# Flat-band roll-off from oxygen transfer through a bevelled interlayer

## Problem

A Ru/HfO₂/SiO₂/Si stack is built on a bevelled SiO₂ interlayer whose initial thickness $x_0$ runs from 0.5 nm to 5 nm across the wafer. The HfO₂ has the same thickness $h$ = 3 nm at every site. The wafer is annealed for a time $t$ = 20 s. During the anneal, oxygen leaves the HfO₂, crosses the interlayer and oxidises the silicon, so that the interlayer thickens from $x_0$ to $x$.

The stack is treated as a model system. All values in the following table are assumed, and the numerical results are those of the model.

| Assumed parameter | Symbol | Value |
|---|---|---|
| Relative permittivity of HfO₂ | $\kappa_h$ | 20 |
| Relative permittivity of SiO₂ | $\kappa_{ox}$ | 3.9 |
| Density of SiO₂ formula units | $N_{ox}$ | 2.2 × 10²² cm⁻³ |
| Parabolic growth constant during the anneal | $B$ | 10⁻⁴ nm²/s |
| Distance of the oxygen vacancies from the gate | $d$ | 2 nm |
| Density of positive fixed charges at the Si/SiO₂ interface | $N_f$ | 10¹¹ cm⁻² |
| Effective work function of the gate | $\Phi_{\mathrm{eff}}$ | 4.9 eV |
| Work function of the silicon | $\Phi_s$ | 5.0 eV |

The model rests on four premises.

1. Each site on the bevel is a one-dimensional capacitor. The thickness $x$ is an area average and is treated as a continuous variable, however small its increment.
2. Growth is limited by steady-state diffusion of neutral oxygen across the interlayer. The diffusivity $D$ and the difference $\Delta c$ in mobile oxygen concentration between the two faces of the interlayer are the same at all sites and times.
3. All oxygen consumed comes from the HfO₂. Each atom removed leaves a vacancy of charge $+2e$, which keeps that charge during the measurement. The vacancies form a sheet inside the HfO₂ at the distance $d$ from the gate, and the electrons they release pass to the electrodes.
4. The fixed charge $Q_f=eN_f$ stays at the Si/SiO₂ interface as that interface moves, and the dielectrics hold no further net charge. All interface dipoles are included in $\Phi_{\mathrm{eff}}$. Neither $Q_f$ nor $\Phi_{\mathrm{eff}}$ depends on $x_0$ or on the anneal.

Here $e$ is the positive elementary charge. The symbols $\varepsilon_h=\kappa_h\varepsilon_0$ and $\varepsilon_{ox}=\kappa_{ox}\varepsilon_0$ denote absolute permittivities. The flat-band voltage $V_{FB}$ is the gate voltage, measured from the substrate, at which the field in the silicon vanishes.

**Tasks**

- **(a)** Derive the growth law and the vacancy charge per unit area. Evaluate both at the thin end of the bevel.
- **(b)** Derive $V_{FB}$ after the anneal and tabulate it for $x_0$ = 0.5, 1, 2, 3 and 5 nm.
- **(c)** Find the form of the roll-off for thick interlayers and bound its error on this bevel.
- **(d)** The roll-off is to stay within $U_*$ = 100 mV. Find the thinnest interlayer that meets this limit, and the longest anneal for which the whole bevel meets it.
- **(e)** A straight line is drawn through the flat-band voltages at $x_0$ = 3 nm and 5 nm, plotted against equivalent oxide thickness. Find the work function and fixed charge that this line implies, and correct them with a third site.

## Solution

### (a) Regrowth and vacancy charge

In steady state the concentration of mobile oxygen falls linearly across the interlayer. By Fick's law, the number of oxygen atoms reaching the silicon per unit area and time is $J=D\,\Delta c/x$.

A thickness increment $dx$ contains $N_{ox}\,dx$ formula units per unit area, and each unit takes two oxygen atoms. The oxygen balance is therefore

$$
2N_{ox}\frac{dx}{dt}=\frac{D\,\Delta c}{x}.
$$

Multiplying by $x/N_{ox}$ gives $d(x^2)/dt=D\,\Delta c/N_{ox}$. The right side is a constant with the unit of area per time, and it defines $B$. Integration from $x=x_0$ at the start of the anneal yields

$$
x^2=x_0^2+Bt,\qquad \Delta x\equiv x-x_0=\sqrt{x_0^2+Bt}-x_0. \tag{1}
$$

By premise 3, each oxygen atom that arrives at the silicon has left one vacancy behind. With $\mathrm{O_O}$ for an oxygen atom on its HfO₂ lattice site and $\mathrm{V_O^{2+}}$ for the vacancy, the net reaction is

$$
\mathrm{Si}+2\,\mathrm{O_O}\rightarrow\mathrm{SiO_2}+2\,\mathrm{V_O^{2+}}+4\,e^-.
$$

The number of vacancies per unit area, $N_v$, and their charge per unit area, $Q_v$, are then

$$
N_v=2N_{ox}\,\Delta x,\qquad Q_v=2eN_v=4eN_{ox}\,\Delta x. \tag{2}
$$

The factor 4 is the product of two vacancies per formula unit and two charges per vacancy.

The anneal gives $Bt$ = (10⁻⁴ nm²/s) × (20 s) = 0.00200 nm². At the thin end, $x_0$ = 0.5 nm, Eqs. (1) and (2) give:

- $\Delta x$ = 0.001996 nm, which is 0.40 % of the initial thickness;
- $N_v$ = 2 × (2.2 × 10²² cm⁻³) × (1.996 × 10⁻¹⁰ cm) = 8.78 × 10¹² cm⁻²;
- $Q_v$ = 2 × (1.602 × 10⁻¹⁹ C) × (8.78 × 10¹⁶ m⁻²) = 0.0281 C/m².

### (b) Flat-band voltage

Let $z$ be the depth below the gate, so that the vacancy sheet lies at $z=d$, the HfO₂/SiO₂ interface at $z=h$ and the silicon surface at $z=h+x$. Let $\mathcal{E}$ be the field component along $+z$.

At flat band the field in the silicon is zero, and the gate carries the whole countercharge $-(Q_v+Q_f)$. By Gauss's law, the displacement at any depth in the dielectrics is minus the charge per unit area lying between that depth and the silicon. The field in the three regions is

$$
\mathcal{E}=
\begin{cases}
-(Q_v+Q_f)/\varepsilon_h, & 0<z<d,\\
-Q_f/\varepsilon_h, & d<z<h,\\
-Q_f/\varepsilon_{ox}, & h<z<h+x.
\end{cases}
$$

The gate voltage is the work-function term $V_0=(\Phi_{\mathrm{eff}}-\Phi_s)/e$ plus the potential drop across the dielectrics:

$$
V_{FB}=V_0+\int_0^{h+x}\mathcal{E}\,dz
=V_0-Q_f\left(\frac{h}{\varepsilon_h}+\frac{x}{\varepsilon_{ox}}\right)-\frac{Q_v d}{\varepsilon_h}.
$$

The vacancy term contains the dielectric between the sheet and the gate, because at flat band the field of the vacancies is confined to that region. The term is linear in $d$. By superposition it also holds for vacancies spread through the HfO₂, with $d$ as the distance of their centroid from the gate.

Define the equivalent oxide thickness $x_{eq}$ and the slope parameter $s$ by

$$
x_{eq}=x+x_h,\qquad x_h=\frac{\kappa_{ox}}{\kappa_h}\,h,\qquad s=\frac{Q_f}{\varepsilon_{ox}}.
$$

The flat-band voltage becomes

$$
V_{FB}=V_0-s\,x_{eq}-U. \tag{3}
$$

The first two terms form a straight line in $x_{eq}$. The **roll-off** $U=Q_vd/\varepsilon_h$ is the amount by which $V_{FB}$ lies below that line. Inserting Eqs. (1) and (2) gives

$$
\boxed{\,U=K\left[\sqrt{x_0^2+Bt}-x_0\right],\qquad K=\frac{4eN_{ox}d}{\varepsilon_h}\,} \tag{4}
$$

The coefficient $K$ does not contain $x_0$. The thickness dependence of the roll-off comes from the oxygen flux: a thinner interlayer passes more oxygen in the same time, so more vacancies lie above it.

With $\varepsilon_h$ = 1.771 × 10⁻¹⁰ C/(V m) and $\varepsilon_{ox}$ = 3.453 × 10⁻¹¹ C/(V m), the constants are:

- $K$ = 4 × (1.602 × 10⁻¹⁹ C) × (2.2 × 10²⁸ m⁻³) × (2.0 × 10⁻⁹ m) / [1.771 × 10⁻¹⁰ C/(V m)] = 1.592 × 10¹¹ V/m, or 159.2 V per nanometre of regrowth;
- $V_0$ = (4.9 eV − 5.0 eV)/$e$ = −100 mV;
- $x_h$ = (3.9/20) × 3 nm = 0.585 nm;
- $s$ = (1.602 × 10⁻⁴ C/m²) / [3.453 × 10⁻¹¹ C/(V m)] = 4.64 mV/nm.

At the thin end, $U$ = (159.2 V/nm) × (0.001996 nm) = 0.318 V. The same steps at the other sites complete the table.

| $x_0$ (nm) | $\Delta x$ (nm) | $x_{eq}$ (nm) | $V_0-s\,x_{eq}$ (mV) | $U$ (mV) | $V_{FB}$ (mV) |
|---|---|---|---|---|---|
| 0.5 | 0.00200 | 1.087 | -105.0 | 317.8 | -422.9 |
| 1 | 0.00100 | 1.586 | -107.4 | 159.2 | -266.5 |
| 2 | 5.00 × 10⁻⁴ | 2.585 | -112.0 | 79.6 | -191.6 |
| 3 | 3.33 × 10⁻⁴ | 3.585 | -116.6 | 53.1 | -169.7 |
| 5 | 2.00 × 10⁻⁴ | 5.585 | -125.9 | 31.8 | -157.8 |

From the thick end to the thin end, the straight line rises by 20.9 mV while $V_{FB}$ falls by 265 mV. The relative growth of the interlayer is largest at the thin end, where it is 0.40 %.

At a fixed site, the anneal changes $V_{FB}$ by $-(K+s)\,\Delta x$, since the regrowth also moves the fixed charge away from the gate. That second contribution is a fraction $s/K$ = 2.9 × 10⁻⁵ of the roll-off, and Eq. (3) includes it through $x_{eq}$.

### (c) Thick interlayers

Multiplying and dividing Eq. (4) by $\sqrt{x_0^2+Bt}+x_0$ gives

$$
U=\frac{KBt}{\sqrt{x_0^2+Bt}+x_0}. \tag{5}
$$

The denominator increases with $x_0$, so the roll-off decreases monotonically towards the thick end. For $x_0^2\gg Bt$ the denominator tends to $2x_0$, and

$$
U\approx\frac{A}{x_0},\qquad A=\frac{KBt}{2}=\frac{2eN_{ox}\,d\,Bt}{\varepsilon_h}. \tag{6}
$$

In this limit the roll-off is inversely proportional to the interlayer thickness and proportional to the anneal time. The parameters $d$ and $B$ enter as a product, so a fit of Eq. (6) cannot separate the position of the vacancies from their rate of formation.

The relative error of Eq. (6) follows from dividing it by Eq. (5):

$$
\frac{A/x_0}{U}-1=\frac{x+x_0}{2x_0}-1=\frac{\Delta x}{2x_0}<\frac{Bt}{4x_0^2}.
$$

The inequality uses $\Delta x=Bt/(x+x_0)<Bt/(2x_0)$. Equation (6) thus overestimates the roll-off, and the bound is largest at the thin end.

Here $A$ = (159.2 V/nm) × (0.00200 nm²)/2 = 159.2 mV nm. At $x_0$ = 0.5 nm, Eq. (6) gives 318.5 mV against 317.8 mV from Eq. (4), and the bound is 0.20 %. The $1/x_0$ law holds to within this bound over the whole bevel.

### (d) Limits on thickness and anneal time

By Eq. (4), the limit $U_*$ allows a regrowth of

$\delta=U_*/K$ = (100 mV) / (159.2 V/nm) = 6.28 × 10⁻⁴ nm.

Setting $x=x_0+\delta$ in Eq. (1) gives the condition at which the limit is reached:

$$
Bt=2x_0\delta+\delta^2. \tag{7}
$$

For the stated anneal, $\delta^2<Bt$, so Eq. (7) has a positive solution for the thickness:

$x_0^*=(Bt-\delta^2)/(2\delta)$ = **1.59 nm**.

Since $U$ decreases with $x_0$, thicker sites meet the limit and thinner sites exceed it.

Since $U$ increases with time, the whole bevel meets the limit until its thin end reaches $U_*$. With $x_0$ = 0.5 nm in Eq. (7), the longest anneal is

$t_{\max}=(2x_0\delta+\delta^2)/B$ = (6.28 × 10⁻⁴ nm²) / (10⁻⁴ nm²/s) = **6.28 s**.

Equation (7) constrains the product $Bt$. Keeping the anneal at 20 s therefore requires $B$ to be smaller by a factor of at least 3.18.

### (e) Error in the extracted work function

If $U$ were zero, Eq. (3) would be a straight line with intercept $V_0$ at $x_{eq}=0$ and slope $-s$. Reading a line of intercept $V_{\mathrm{int}}$ and slope $m$ in this way gives the apparent values

$$
\Phi_{\mathrm{app}}=\Phi_s+eV_{\mathrm{int}},\qquad N_{\mathrm{app}}=-\frac{\varepsilon_{ox}m}{e}.
$$

Label the thinner of the two sites 1 and the thicker 2. By Eq. (3), the line through them has

$$
m=-s+\frac{U_1-U_2}{x_{eq,2}-x_{eq,1}},\qquad
V_{\mathrm{int}}=V_0-\frac{U_1x_{eq,2}-U_2x_{eq,1}}{x_{eq,2}-x_{eq,1}}. \tag{8}
$$

The sites at 3 nm and 5 nm give $m$ = 5.98 mV/nm and $V_{\mathrm{int}}$ = -191.1 mV. Hence:

- $\Phi_{\mathrm{app}}$ = **4.809 eV**, which is 91.1 meV below the assumed $\Phi_{\mathrm{eff}}$;
- $N_{\mathrm{app}}$ = **−1.29 × 10¹¹ cm⁻²**, opposite in sign to the assumed fixed charge.

To see how these errors depend on the choice of sites, write their initial thicknesses as $x_1$ and $x_2$. In the thick limit, $U_i\approx A/x_i$ and $x_{eq,i}\approx x_i+x_h$. The factor $x_2-x_1$ then cancels in Eq. (8), leaving

$$
m\approx-s+\frac{A}{x_1x_2},\qquad
\Phi_{\mathrm{app}}-\Phi_{\mathrm{eff}}\approx-eA\left(\frac{1}{x_1}+\frac{1}{x_2}+\frac{x_h}{x_1x_2}\right). \tag{9}
$$

The first relation shows that the apparent fixed charge changes sign when $A/(x_1x_2)$ exceeds $s$. Here these are 10.6 mV/nm and 4.64 mV/nm.

The second relation gives a work-function deficit of 91.1 meV. Its first two terms are the roll-offs at the two sites, so the error in the intercept exceeds their sum. The roll-off both lowers the two points and tilts the line through them, and the extrapolation to $x_{eq}=0$ adds the two effects.

Compared with the line $V_0-s\,x_{eq}$, the flat-band voltage of Eq. (3) lies lower at every $x_{eq}$ in the plot, by 31.8 mV at the thick end and 317.8 mV at the thin end after the 20 s anneal. The line through the sites at $x_0$ = 3 nm and 5 nm follows the curve closely between them, yet its slope has the opposite sign to that of $V_0-s\,x_{eq}$. A nearly straight stretch of the curve therefore does not show that the roll-off is negligible there.

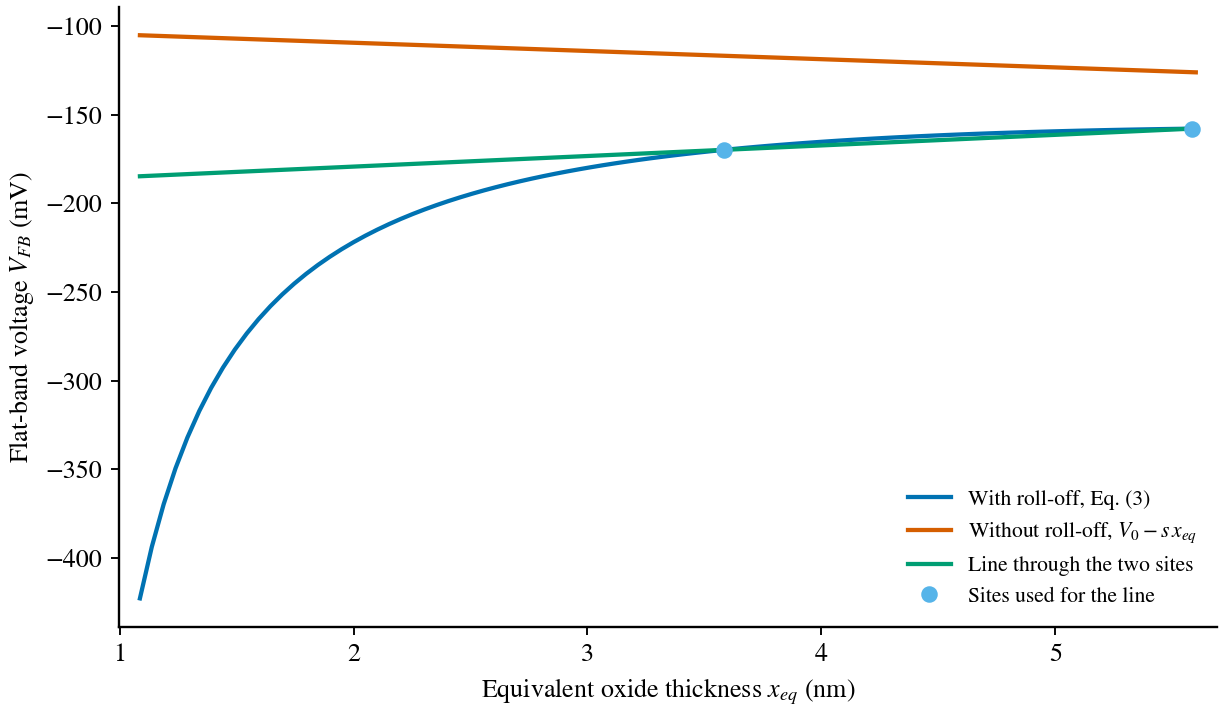

To correct the extraction, keep the $1/x_0$ term in the fitting function:

$$
V_{FB}=V_0-s\,x_{eq}-\frac{A}{x_0}. \tag{10}
$$

Equation (10) is linear in the three unknowns $V_0$, $s$ and $A$. Writing it for the sites at 0.5, 3 and 5 nm, with the unrounded values of $x_{eq}$ and $V_{FB}$ from part (b), gives three linear equations. Their solution is $V_0$ = -100.2 mV, $s$ = 4.61 mV/nm and $A$ = 158.8 mV nm.

The corrected work function is $\Phi_s+eV_0$ = **4.8998 eV**, which differs from the assumed value by 0.23 meV. The corrected fixed-charge density is $\varepsilon_{ox}s/e$ = **9.94 × 10¹⁰ cm⁻²**, which has the assumed sign and differs from the assumed value by 0.58 %.